\section*{When the gas outlasts the dose: C$_4$F$_8$ on cooled SiO$_2$}

\subsection*{Where the assumption enters}

Let $\theta$ be the fraction of SiO$_2$ surface sites occupied by physisorbed C$_4$F$_8$, with at most one molecule per site. During the dose, at constant pressure and temperature, empty sites fill at rate $k_a$ and occupied sites empty at rate $k_d$:
\begin{equation}
\frac{d\theta}{dt}=k_a(1-\theta)-k_d\theta .
\end{equation}
Starting from a bare surface, a dose of length $t_d$ gives
\begin{equation}
\theta_d=\frac{k_a}{k_a+k_d}\left[1-e^{-(k_a+k_d)t_d}\right].
\end{equation}
Now assume that the gas vanishes the moment the dose ends. The adsorption term drops out, and after a purge of length $t_p$ the coverage available for removal is
\begin{equation}
\theta_0=\theta_d\,e^{-k_d t_p}.
\label{eq:ideal}
\end{equation}
For $k_d>0$, the plateau in dose time therefore lies below full coverage and falls with purge time.

\subsection*{Letting the pressure decay}

Drop the abrupt cutoff. Let the C$_4$F$_8$ pressure decay as $e^{-t/\tau}$, with $t$ now counted from the start of the purge, and let adsorption be proportional to pressure:
\begin{equation}
\frac{d\theta}{dt}=k_a e^{-t/\tau}(1-\theta)-k_d\theta,
\qquad \theta(0)=\theta_d .
\end{equation}
Define $A(t)=k_a\tau(1-e^{-t/\tau})$. Multiplying by the integrating factor $e^{k_dt+A(t)}$, integrating, and substituting $x=t/\tau$ in the integral gives
\begin{equation}
\theta(t_p)=e^{-k_dt_p-A(t_p)}
\left[\theta_d+k_a\tau\int_0^{t_p/\tau}
e^{-x+k_d\tau x+k_a\tau(1-e^{-x})}\,dx\right].
\label{eq:full}
\end{equation}
For $k_a\tau\ll1$, $k_d\tau\ll1$ and $t_p\gg\tau$, the integral is 1 to leading order and $e^{-A(t_p)}\approx1-k_a\tau$. To first order in $\tau$,
\begin{equation}
\theta(t_p)\approx e^{-k_dt_p}
\left[\theta_d+k_a\tau(1-\theta_d)\right].
\end{equation}
The added term is the time-integrated adsorption rate, $k_a\tau$, multiplied by the fraction of empty sites. Relative to equation (\ref{eq:ideal}), the correction is
\begin{equation}
\varepsilon=k_a\tau\,\frac{1-\theta_d}{\theta_d}.
\label{eq:correction}
\end{equation}
On the dose plateau, $\theta_d=k_a/(k_a+k_d)$ and this reduces to
\begin{equation}
\varepsilon=k_d\tau .
\end{equation}
To this order, the lingering gas acts as if desorption without gas began a time $\tau$ late, because $e^{-k_d(t_p-\tau)}\approx e^{-k_dt_p}(1+k_d\tau)$. A shorter dose leaves more empty sites and makes $\varepsilon$ larger.

\subsection*{Size in a model cycle}

Consider a model of this cryogenic etch step with assumed values $k_a=1$~s$^{-1}$, $k_d=0.1$~s$^{-1}$ and $\tau=0.2$~s. The dose lasts 5~s and the purge 3~s. Then $k_a\tau=0.20$, $k_d\tau=0.020$ and $t_p/\tau=15$.

\begin{center}
\begin{tabular}{lc}
\hline
Quantity & Value \\
\hline
Coverage after dose, $\theta_d$ & 0.9054 \\
Coverage after purge, abrupt cutoff & 0.6707 \\
Coverage after purge, first order & 0.6847 \\
Coverage after purge, equation (\ref{eq:full}) & 0.6863 \\
\hline
\end{tabular}
\end{center}

Equation (\ref{eq:correction}) gives a relative increase of 2.1\%; the full integral gives 2.3\%. Both are smaller than the 26\% purge loss predicted with an abrupt cutoff. If the material removed per cycle is proportional to the coverage, it rises by the same percentage as the coverage. On the plateau, lengthening the purge by $\tau$ cancels the first-order correction.

The expansion to first order in $\tau$ replaces the full integral by a correction proportional to $\tau$. Both are plotted here as the increase in coverage relative to an abrupt cutoff, with $k_a=1$~s$^{-1}$, $k_d=0.1$~s$^{-1}$, a dose of 5~s and a purge of 3~s held fixed. The full result lies above the first-order line, and the gap widens as the gas lingers longer.

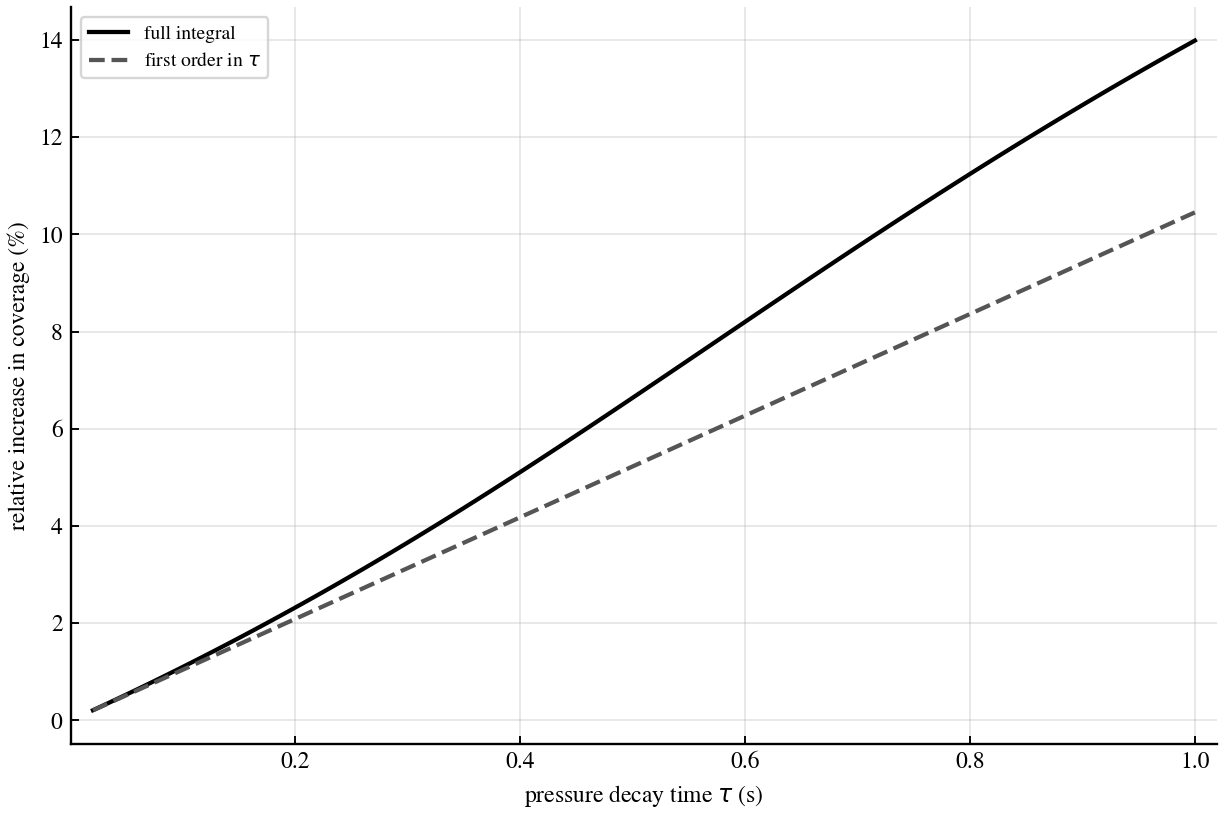

